# Margin comments on the $D^{-5/2}$ attraction of two metallic sheets

**On the model.** Two inversion layers of areal density $n$ and mass $m$ lie at the faces of an oxide of thickness $D$, with silicon outside. Each layer is a sheet of zero thickness with collisionless carriers. The relative permittivities $\varepsilon_s$ (silicon) and $\varepsilon_o$ (oxide) are constants, fields are unretarded, and SI units are used. $\mathcal E$ is the energy per area relative to $D\to\infty$. It counts what the carriers add; the interaction of the bare dielectrics is a separate term.

**On the mode frequencies.** Newton's law and continuity give a sheet charge $\sigma=ne^2q^2\phi/(m\omega^2)$ at potential $\phi$. Gauss's law for the even mode reads $\sigma=\varepsilon_0q\phi[\varepsilon_s+\varepsilon_o\tanh(qD/2)]$; the odd mode has $\coth$. With $u=e^{-qD}$,

$$\omega_\pm^2=Gq\,f_\pm,\quad f_\pm=\frac{1\pm u}{1\pm\eta u},\quad G=\frac{ne^2}{m\varepsilon_0(\varepsilon_s+\varepsilon_o)},\quad \eta=\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s+\varepsilon_o}.$$

Equal permittivities give $\eta=0$ and the factors $1\pm e^{-qD}$.

**On why half-quanta suffice.** At imaginary frequency $i\xi$, adding carriers multiplies each secular function by $1+\omega_\pm^2/\xi^2$. Since $\frac{\hbar}{2\pi}\int_0^\infty\ln(1+\omega^2/\xi^2)\,d\xi=\hbar\omega/2$, the carriers add the zero-point energy of the modes, with the dielectrics held fixed.

**On the exponent.** At zero temperature the inputs are $\hbar$, $G$ (length/time²), $D$ and the pure number $\eta$. An energy per area must then be $\hbar\sqrt{G/D}\,/D^2$ times a function of $\eta$. Setting $x=qD$ in the mode sum gives

$$\mathcal E=-\frac{\hbar\sqrt G}{4\pi D^{5/2}}\,a(\eta),\qquad a(\eta)=\int_0^\infty x^{3/2}\left[2-\sqrt{f_+}-\sqrt{f_-}\right]dx .$$

For $\eta=0$, expansion in $u$ leaves the even powers:

$$a(0)=-2\,\Gamma(5/2)\sum_{k\ge1}\binom{1/2}{2k}(2k)^{-5/2}.$$

Its value is 0.06298. In vacuum and Hartree atomic units $G=2\pi n/m$, so $\mathcal E=-C\sqrt{n/m}\,D^{-5/2}$ with $C=$ 0.01256.

**On the permittivity contrast.** For small $\eta$, differentiation under the integral gives

$$a(\eta)=a(0)+\frac{\eta}{2}\int_0^\infty x^{3/2}u\left[\sqrt{1+u}-\sqrt{1-u}\right]dx+\dots$$

The integral is positive, so a small positive contrast strengthens the attraction. For $\eta\to1$, both $f_\pm$ tend to 1 and

$$a(\eta)\to(1-\eta)\,\frac{\Gamma(5/2)\,\zeta(5/2)}{2^{5/2}} .$$

At the other end, $\eta\to-1$, one has $f_-=1/f_+$. Then $\sqrt{f_+}+\sqrt{f_-}>2$, and the carrier term is repulsive.

$\eta$ runs from near −1 to near 1 in the figure, which shows the zero-temperature coefficient $a(\eta)$ and its first-order expansion about $\eta=0$; no other parameter enters. The full coefficient changes sign at a negative contrast, passes through a maximum at a positive one and falls towards zero as $\eta\to1$, whereas the first-order line keeps rising.

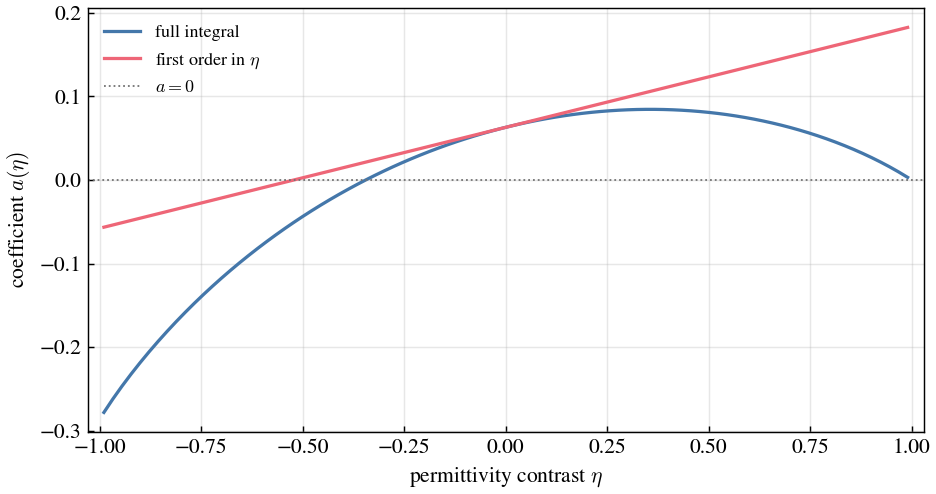

**On pairwise kernels.** Let a nonlocal functional have a tail $-B/R^6$ between surface elements, with $B$ fixed by the separate sheets. Integration over one sheet gives

$$-B\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+D^2)^3}=-\frac{\pi B}{2D^4}.$$

For $a>0$, the plasmon term is the larger in magnitude beyond $D=[2\pi^2B/(a\hbar\sqrt G)]^{2/3}$.

**On what restores $D^{-4}$.** Take $\eta=0$ and bind each carrier by a spring of frequency $\omega_g$, so that $\omega_\pm^2=\omega_g^2+Gq(1\pm u)$. The new parameter is $\gamma=\omega_g^2D/G$. For $\gamma\ll1$,

$$\mathcal E=-\frac{\hbar\sqrt G}{4\pi D^{5/2}}\left[a(0)-\frac{\gamma}{2}\int_0^\infty\sqrt x\left(\frac1{\sqrt{1+u}}+\frac1{\sqrt{1-u}}-2\right)dx+\dots\right].$$

For $\gamma\gg1$, the terms linear in $u$ cancel and the quadratic ones give

$$\mathcal E=-\frac{3\hbar G^2}{128\pi\,\omega_g^3D^4}\left(1-\frac3\gamma+\dots\right).$$

The leading forms meet at $\gamma=$ 1.30. The coefficient of $D^{-4}$ diverges as $\omega_g\to0$: free carriers have no finite $B$. This is the type C nonadditivity of Dobson's classification.

**On carrier pressure.** Let the sheet be a charged fluid, with $\omega^2$ in its response replaced by $\omega^2-\beta^2q^2$. The collisionless response is proportional to $\langle(\omega-qv_x)^{-2}\rangle=\omega^{-2}(1+3q^2\langle v_x^2\rangle/\omega^2+\dots)$. For a filled Fermi disc $\langle v_x^2\rangle=v_F^2/4$, so matching at this order sets $\beta^2=3v_F^2/4$. With $g$ spin and valley states per wave vector, $v_F^2=4\pi n\hbar^2/(gm^2)$. The modes obey $\omega_\pm^2=Gqf_\pm+\beta^2q^2$, and the new length is

$$\ell=\frac{\beta^2}{G}=\frac{3\pi\hbar^2\varepsilon_0(\varepsilon_s+\varepsilon_o)}{g\,m\,e^2},$$

in which $n$ has cancelled. For $D\gg\ell$,

$$\mathcal E=-\frac{\hbar\sqrt G}{4\pi D^{5/2}}\left[a-\frac{b\,\ell}{D}+\dots\right],\qquad b=\frac12\int_0^\infty x^{5/2}\left[f_+^{-1/2}+f_-^{-1/2}-2\right]dx .$$

For $D\ll\ell$ and $0<\eta<1$, expansion in $Gqf_\pm/(\beta^2q^2)$ replaces the bracket by

$$\frac{(1-\eta)\,\mathrm{Li}_2(\eta^2)}{4\eta}\sqrt{\frac D\ell}+\frac18\left(\frac D\ell\right)^{3/2}\int_0^\infty(f_+^2+f_-^2-2)\,dx+\dots$$

Within the fluid model the law is then $D^{-2}$ at small $D$.

**On temperature.** Put $\beta=0$ again. The free energy per area $\mathcal F$ depends on $t=k_BT\sqrt{D/G}/\hbar$. At small $t$ the softest mode is the odd one, $\omega_-=sq$ with $s^2=GD/(1-\eta)$. Its thermal part gives

$$\mathcal F=\mathcal E-\frac{(1-\eta)\,\zeta(3)\,(k_BT)^3}{2\pi\hbar^2GD}+\dots$$

At large $t$, use $\ln(2\sinh\frac y2)=\ln y+\frac{y^2}{24}+\dots$ with $y=\hbar\omega/k_BT$. Two identities do the rest: $f_+f_-=(1-u^2)/(1-\eta^2u^2)$ and $f_++f_--2=-2\eta(1-\eta)u^2/(1-\eta^2u^2)$. Hence

$$\mathcal F=-\frac{k_BT\,[\zeta(3)-\mathrm{Li}_3(\eta^2)]}{16\pi D^2}-\frac{\hbar^2G(1-\eta)\,\mathrm{Li}_3(\eta^2)}{96\pi\eta\,k_BT\,D^3}+\dots$$

The leading term contains neither $n$ nor $m$. The two leading laws meet at $t_*=4a/[\zeta(3)-\mathrm{Li}_3(\eta^2)]$.

**On the two inversion layers.** Take $D=$ 10 nm and $n=$ 10¹² cm⁻². The compiled static permittivity of silicon is 11.7 (300 K, Ioffe Institute), used here at both temperatures below. Assumed parameters are $\varepsilon_o=$ 3.9, $m/m_e=$ 0.19 and $g=$ 4. All results are the model's.

| Quantity | Value |
|---|---|
| $\eta$ | 0.500 |
| $a(\eta)$ | 0.0808 |
| $\hbar\sqrt{G/D}$ | 21.6 meV |
| Leading $\mathcal E$ | −2.22 × 10⁻⁷ J/m² |
| $\ell$ | 0.815 nm |
| Pressure correction relative to leading $\mathcal E$ | −7.10 % |
| Meeting point of the $D^{-2}$ and $D^{-5/2}$ pressure regimes | 1.19 nm |
| Thermal term at 4 K relative to leading $\mathcal E$ | 6.07 × 10⁻⁵ |
| Temperature where $t=t_*$ at this $D$ | 85.8 K |
| Thickness where $t=t_*$ at 4 K | 4.60 µm |
| $\mathcal F$ at 300 K, two terms, $\beta=0$ | −8.02 × 10⁻⁷ J/m² |

At 4 K the chosen thickness lies on the $D^{-5/2}$ side of the thermal crossover; at 300 K it lies on the thermal $D^{-2}$ side. Retardation enters through $\sqrt{\varepsilon_s}\,\omega D/c$, which at $\omega=\sqrt{G/D}$ is 0.00374. It reaches 1 at $D=c^2/(\varepsilon_sG)=$ 715 µm, beyond the thermal crossover at 4 K. As $D$ grows at that temperature, the thermal law therefore takes over first.